Surfactant starvation inside a narrow gap

Problem

A slot between two parallel silicon nitride walls has gap d, filled depth H and length L. It is filled with an aqueous rinse containing an acetylenic diol at molar concentration c0, and from then on it exchanges no solute with the outside. The walls are bare at the moment of filling. They adsorb the diol with Langmuir capacity M and Langmuir constant K. The meniscus adsorbs it with capacity Ma and constant Ka. No micelles form.

Show by two independent methods that in a deep slot the equilibrium concentration c left in the liquid is the positive root of

K c² + (1 + 2MK/d − K c0) c − c0 = 0,   (1)

and that the tension of the meniscus is

γ = γ0 − R T Ma ln(1 + Ka c),   (2)

where γ0 is the tension of the solute-free liquid. Evaluate the result for a model slot, and state what each route assumes.

Conventions

The diol is modelled as a single uncharged solute in ideal dilute solution at a fixed temperature T. R is the gas constant, NA the Avogadro constant and kB = R/NA the Boltzmann constant. Concentrations are in mol/m³. Coverages and capacities are in mol/m² and refer to one face. K and Ka are in m³/mol, so that Kc and Ka c are pure numbers.

The model slot holds a fixed liquid volume V = dHL. Its two walls have a total adsorbing area 2HL, and its floor and end faces do not adsorb. The meniscus has area A = s d L, where s is 1 for a flat surface and π/2 for a half-cylinder. "Deep slot" means the limit H → ∞ at fixed d, s and c0.

The letter d is reserved for the gap, and derivatives are written with ∂. Three abbreviations are used throughout:

b = 2MK/d,   B = 1 + b − K c0,   Δ = B² + 4c0 K.

Part A. First route: rate equations and the Gibbs adsorption equation

The method is to follow the concentration in time from the moment of filling, find the value at which it comes to rest, and obtain the tension at that value from thermodynamics.

Step A1. Conservation of solute.

Let u(t) be the concentration at time t, taken as uniform through the liquid. Let Γ(t) be the coverage of each wall and Γa(t) that of the meniscus. The amount of solute brought in is c0 dHL, and it is shared among the liquid, the two walls and the meniscus:

c0 dHL = u dHL + 2Γ HL + Γa s d L.

Division by the volume gives

c0 = u + 2Γ/d + sΓa/H.   (3)

The meniscus cannot hold more than its capacity, so the last term is at most sMa/H and vanishes in the deep slot. The wall term does not contain H and survives. Hence

Γ = (d/2)(c0 − u).   (4)

Step A2. Rate law at the walls.

Molecules attach at a rate proportional to the concentration and to the vacant capacity, and they detach at a rate proportional to the coverage:

∂Γ/∂t = kon u (M − Γ) − koff Γ.   (5)

The coefficients kon and koff are positive constants. At a constant concentration u the right side vanishes when Γ equals

Γw(u) = M K u/(1 + K u),   with K = kon/koff.   (6)

This is the Langmuir isotherm, so the ratio of the two rate coefficients is the constant K of the problem.

Step A3. A closed equation for the concentration.

By (4), ∂u/∂t = −(2/d) ∂Γ/∂t. Insert (5), write kon = K koff, and eliminate Γ with (4):

∂u/∂t = −koff [ (2MK/d) u − K u (c0 − u) − (c0 − u) ].

Collecting powers of u gives

∂u/∂t = −koff P(u),   P(u) = K u² + B u − c0.   (7)

Bare walls at the start mean Γ(0) = 0, so the initial condition is u(0) = c0. The stationary values of u are the roots of P, and P(c) = 0 is equation (1).

Step A4. Choice of the root.

The product of the two roots is −c0/K, which is negative, so one root is positive and the other negative. Further, P(0) = −c0 is negative and P(c0) = b c0 is positive. The positive root therefore lies between 0 and c0. The roots are

c = (√Δ − B)/(2·K) = 2c0/(B + √Δ),   c₋ = −(√Δ + B)/(2·K).   (8)

The two forms of c agree because (√Δ − B)(√Δ + B) = 4c0 K. The negative root c₋ is not a concentration, but it is needed in the next step.

Step A5. The slot reaches this root.

Write P(u) = K(u − c)(u − c₋) and note that K(c − c₋) = √Δ. Partial fractions give

1/P(u) = (1/√Δ) [ 1/(u − c) − 1/(u − c₋) ].

Separating the variables in (7) and integrating from the initial condition gives

(u − c)/(u − c₋) = ρ exp(−λt),

where ρ = (c0 − c)/(c0 − c₋) and λ = koff √Δ. Solved for u, this is

u(t) = [ c − c₋ ρ exp(−λt) ] / [ 1 − ρ exp(−λt) ].   (9)

Since c₋ < c < c0, the number ρ lies between 0 and 1, and the denominator stays positive for all t ≥ 0. The concentration falls monotonically from c0 and tends to c. This proves (1). It also shows that a rinse which starts below its micelle threshold remains below it throughout.

Step A6. Coverage of the meniscus.

Let the meniscus obey a rate law of the form (5), with capacity Ma and with rate coefficients whose ratio is Ka. In the deep slot its uptake does not alter u, by Step A1. Once the liquid has settled at c, its stationary coverage follows as in (6):

Γa(c) = Ma Ka c/(1 + Ka c).   (10)

The concentration here is that of the liquid in contact with the meniscus, which is c and not c0.

Step A7. The tension.

For an interface in equilibrium with the solution at fixed temperature, the Gibbs adsorption equation is ∂γ/∂μ = −Γa. Here μ is the molar chemical potential of the solute, and Γa is identified with the surface excess at the dividing surface where the excess of water is zero. For an uncharged solute in ideal dilute solution, μ is a constant plus RT ln c, so ∂μ/∂c = RT/c. With (10),

∂γ/∂c = −RT Γa(c)/c = −R T Ma Ka/(1 + Ka c).   (11)

Integrate from zero concentration, where γ = γ0, up to c:

γ = γ0 − R T Ma ln(1 + Ka c).

This is (2), with c given by (8).

Part B. Second route: counting configurations at a fixed number of molecules

The method is to write the canonical partition function of the closed slot. The concentration comes from its dominant terms, and the tension from the free energy needed to enlarge the meniscus. No rate law, isotherm or adsorption equation is taken over from Part A.

Step B1. Sites and weights.

The slot contains N = NA c0 V solute molecules. The walls carry S = 2 NA M H L sites, and the meniscus carries Sa = NA Ma A sites. A site holds one molecule or none, and molecules on different sites do not interact.

The solvent is treated as a uniform background. A dissolved molecule has a statistical weight equal to the volume V open to it, so n indistinguishable dissolved molecules have the weight V^n/n!. A molecule bound at a wall site has the weight v, and one bound at a meniscus site has the weight va. Both are volumes, and each includes the Boltzmann factor of the free energy of binding. A factor common to all molecules is omitted, because at fixed N it adds a constant to the free energy. Define

K = NA v,   Ka = NA va.   (12)

Steps B4 and B6 show that these are the Langmuir constants.

Step B2. The partition function.

Let j molecules sit on the walls and i on the meniscus, leaving n = N − j − i in solution. With C(S, j) for the binomial coefficient, which counts the choices of occupied sites,

Z(N, Sa) = Σ C(S, j) v^j C(Sa, i) va^i V^n/n!.   (13)

The sum runs over all i and j for which n ≥ 0. Each term divided by Z is the probability of that division of the molecules. The concentration is defined by the mean number in solution:

c = ⟨n⟩/(NA V).   (14)

For a fixed i, the sum over j is that of a slot with no meniscus sites and N − i molecules. Now i cannot exceed Sa, and Sa/N = sMa/(c0 H) vanishes in the deep slot. The concentration in that limit can therefore be found from the terms with no meniscus sites,

t(j) = C(S, j) v^j V^(N − j)/(N − j)!.   (15)

Step B3. The weight gathers at the largest term.

The ratio of successive terms is

r(j) = t(j + 1)/t(j) = v (S − j)(N − j)/[ (j + 1) V ].   (16)

Make N large by lengthening the slot at fixed d, H and c0, so that N, S and V grow in proportion. Then r(0) = vSN/V exceeds 1, and r falls steadily to zero as j rises to the smaller of N and S. The terms therefore rise to a maximum and then fall. The maximum is at an index j* within one unit of the point where r = 1.

To see that the mean follows the maximum, compare two successive ratios. The factors containing S − j and j + 1 both make r decrease, and the factor N − j alone gives

r(j + 1)/r(j) ≤ 1 − 1/(N − j) ≤ exp(−1/N).

At the maximum r(j*) ≤ 1 and r(j* − 1) ≥ 1. Multiplying k successive ratios on either side of it gives

t(j* ± k)/t(j*) ≤ exp[ −k(k − 1)/(2·N) ].

There are at most N + 1 terms. For any fixed ε > 0 and εN > 1, the probability that j differs from j* by εN or more is thus at most (N + 1) exp[ −ε(εN − 1)/2 ], which tends to zero as N grows. Hence ⟨j⟩/N and j*/N have the same limit, and that limit is fixed by the condition r = 1.

Step B4. The concentration.

In the limit of large N, j + 1 may be replaced by j in (16), and r = 1 becomes

v (S − j) n/V = j,   with n = N − j.   (17)

By (12) and (14), vn/V = Kc. Equation (17) then gives j/S = Kc/(1 + Kc) for the fraction of occupied wall sites. The Langmuir isotherm has come out of the counting, and NA v is its constant.

Next express the numbers per unit volume as concentrations:

n/V = NA c,   j/V = NA (c0 − c),   S/V = 2 NA M/d.

Dividing (17) by NA V gives

K c (2·M/d − c0 + c) = c0 − c.

Moving all terms to the left,

K c² + (1 + 2MK/d − K c0) c − c0 = 0.

This is (1). Its roots have the negative product −c0/K, and n cannot be negative, so c is the positive root.

Step B5. Two identities for the partition function.

The tension requires the full sum (13), with the meniscus sites kept.

First, multiply each term by n. Since n V^n/n! = V · V^(n − 1)/(n − 1)!, the terms with n ≥ 1 become V times the terms of the sum for N − 1 molecules, and the terms with n = 0 drop out. Therefore

⟨n⟩ = V Z(N − 1, Sa)/Z(N, Sa).   (18)

Second, add one site to the meniscus. Either it is empty, and all N molecules are arranged as before, or it holds one molecule of weight va, and the other N − 1 are arranged as before. Therefore

Z(N, Sa + 1) = Z(N, Sa) + va Z(N − 1, Sa).   (19)

Divide (19) by Z(N, Sa), and use (18), (14) and (12):

Z(N, Sa + 1)/Z(N, Sa) = 1 + va ⟨n⟩/V = 1 + Ka c.   (20)

Step B6. The tension.

By (19) and (20), the added site is occupied with probability Ka c/(1 + Ka c). Thus NA va is the Langmuir constant of the meniscus.

Apart from terms that do not depend on the meniscus area, the Helmholtz free energy of the slot is

F = γ0 A − kB T ln Z(N, Sa).

The tension is the increase of F per unit of added meniscus area at fixed T, V, N and wall area. One more site adds the area a = 1/(NA Ma). By (20), the free energy then changes by

δF = γ0 a − kB T ln(1 + Ka c).

Dividing by a and using NA kB = R gives

γ = δF/a = γ0 − R T Ma ln(1 + Ka c).

This is (2). The two routes agree on both parts of the result.

Part C. Consequences and values for a model slot

Step C1. Dependence on the gap.

Differentiate (1) with respect to d at fixed c0. Since 2Kc + B = √Δ,

∂c/∂d = b c/(d √Δ).

This is positive, and γ falls with c by (11). Narrowing the gap therefore lowers the concentration and raises the tension. As d → 0, B grows without bound, so (8) gives c → 0 and (2) gives γ → γ0. As d → ∞, b tends to zero and (1) factorises as (c − c0)(1 + Kc) = 0, so c → c0.

The gap at which the solute brought in equals the capacity of the two walls is

d* = 2·M/c0.

By (4), the occupied fraction of the walls, Kc/(1 + Kc), is less than d/d*. For d < d* this rearranges to

Kc < d/(d* − d).   (21)

In a gap much narrower than d*, the walls thus hold Kc far below 1, however large K c0 may be. At d = d* one has b = K c0 and B = 1, and (8) gives

c/c0 = [ √(1 + 4c0 K) − 1 ]/(2c0 K).   (22)

Step C2. Parameters.

The conditions are T = 298 K, c0 = 5 mol/m³, d = 20 nm and H = 2000 nm. The following are assumed parameters of a model rinse on a model nitride wall, so the values that follow belong to the model and not to a real diol or nitride.

Wall capacity: M = 10⁻⁶ mol/m².
Wall constant: K = 10 m³/mol.
Meniscus capacity: Ma = 3 × 10⁻⁶ mol/m².
Meniscus constant: Ka = 20 m³/mol.
Solute-free tension: γ0 = 72 mN/m.
Micelle threshold: cm = 10 mol/m³, which lies above c0.

The contact angle is assumed to be zero, so the meniscus is a half-cylinder and s = π/2.

Step C3. Concentration and tension.

The walls can take up 2·M/d = 100 mol per m³ of liquid, which exceeds c0, and d* = 400 nm. The coefficients are b = 1000, K c0 = 50 and B = 951. Equation (8) gives

c = 0.005257 mol/m³,   c/c0 = 0.00105,

below the bound of 0.005263 mol/m³ set by (21). With R T Ma = 7.43 mN/m, equation (2) gives

γ = 71.3 mN/m in the slot, against 37.7 mN/m at the concentration c0.

The tension stays close to γ0 in the narrowest gaps, falls most steeply on the logarithmic scale of d near d* = 400 nm, and approaches the 37.7 mN/m of the undepleted rinse only in gaps several times wider. The curve is (2) with c from (8), taken in the deep-slot limit at every gap, for c0 = 5 mol/m³, T = 298 K and the model constants of Step C2.

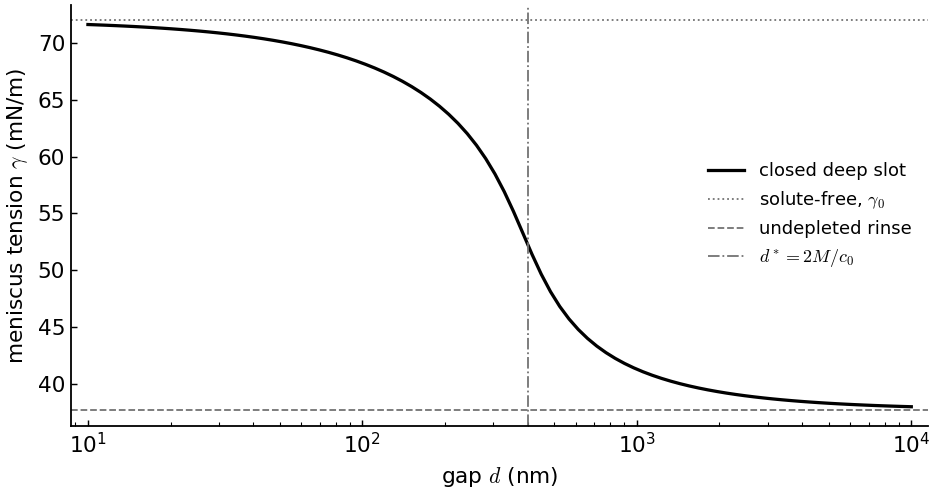

For wider gaps, each taken in the deep-slot limit, the same formulas give:

d = 100 nm:   c/c0 = 0.00661,   γ = 68.2 mN/m
d = 200 nm:   c/c0 = 0.0192,   γ = 64.0 mN/m
d = 400 nm:   c/c0 = 0.132,   γ = 52.3 mN/m
d = 800 nm:   c/c0 = 0.519,   γ = 42.5 mN/m

Step C4. Load on a wall.

The half-cylindrical meniscus has radius d/2. By the Young–Laplace law the liquid pressure lies below the gas pressure by p = 2γ/d, and a wall with liquid on one side and gas on the other carries this difference. In the 20 nm slot p = 7.13 MPa. The tension of the undepleted rinse would give 3.77 MPa, so starvation multiplies the load by 1.89.

Step C5. Filling concentration for a target tension.

By (2), a target tension γt requires the remaining concentration

ct = { exp[ (γ0 − γt)/(R T Ma) ] − 1 }/Ka.

By (4) and (6), the slot must then be filled at c0 = ct + 2Γw(ct)/d. For γt = 45 mN/m, ct = 1.84 mol/m³, and the 20 nm slot would need c0 = 96.7 mol/m³. This exceeds cm, so no single filling below the micelle threshold reaches the target. The condition c0 < cm is met when

d > 2Γw(ct)/(cm − ct) = 232 nm.

Part D. What each route assumes

Premises common to both routes.

(a) The slot is closed. Its volume and solute content are fixed, so there is no evaporation and no supply from liquid above it. This premise enters Route A as equation (3) and Route B as the fixed N in (13).

(b) The solute is a single uncharged species in ideal dilute solution, with c0 below the micelle threshold. This premise enters Route A through the term RT ln c in the chemical potential and Route B through the weight V^n/n!.

(c) Each surface has a fixed capacity per unit area, made up of equivalent, independent sites. The constants M, K, Ma, Ka and γ0 do not depend on the gap or on the curvature of the meniscus.

(d) The walls are bare at filling. If they start with coverage Γi, the conserved total in (3), and likewise N/(NA V), becomes c0 + 2Γi/d, and this replaces c0 in (1). Define

G(u) = u + 2Γw(u)/d.

The equilibrium condition is then G(c) = c0 + 2Γi/d. For walls already in equilibrium with the rinse, Γi = Γw(c0), and the condition reads G(c) = G(c0). Since G is increasing, c = c0 and there is no starvation.

(e) The slot is deep. The effect of a finite depth can be bounded. Let cH be the equilibrium concentration with the meniscus term of (3) kept, so that

G(cH) + sΓa(cH)/H = c0 = G(c).

Then cH < c. The slope G′(u) = 1 + b/(1 + Ku)² decreases with u, so G(c) − G(cH) is at least G′(c)(c − cH). Also Γa(cH) < Γa(c). Together these give

0 < c − cH < sΓa(c)/[ H G′(c) ].   (23)

By (11), the tension at cH exceeds that at c by less than R T Ma Ka (c − cH). For the model slot, (23) limits the relative change of concentration to 4.7 % and the rise in tension to 0.037 mN/m. Solving the full balance numerically gives 4.5 % and 0.032 mN/m.

Premises of Route A alone.

Route A treats concentration and coverage as continuous quantities without fluctuations. It takes the liquid as uniform at every instant, and it assumes the rate law (5) with constant coefficients. For the tension it uses the Gibbs adsorption equation, which requires the meniscus to be in equilibrium with the liquid and Γa to be the surface excess. In return it gives the whole approach to equilibrium, equation (9). The rate coefficients enter the final concentration through their ratio K, whereas λ depends on koff separately.

Premises of Route B alone.

Route B assumes canonical equilibrium with the site weights v and va, and it takes the number of meniscus sites to be proportional to the meniscus area. It uses no rate law and no premise about mixing, so (1) and (2) hold for any kinetics that brings the slot to this equilibrium. For the same reason it gives no time scale.

Its derivation of (1) needs a large number of molecules. This can be checked at d = d*, where S = N and v/V = K c0/N. With the model value of K c0, direct summation of the terms (15) gives ⟨n⟩/N = 0.0780, 0.120 and 0.129 for N = 5, 20 and 80. These values rise towards the root 0.132 given by (22).

Its derivation of (2) needs neither large N nor a deep slot, because (18) and (19) are identities for the full sum (13). With the tension defined per added site, equation (2) therefore holds under premises (a) to (c) in a slot of any depth and however few molecules it contains, provided that c is the mean concentration (14) of that slot.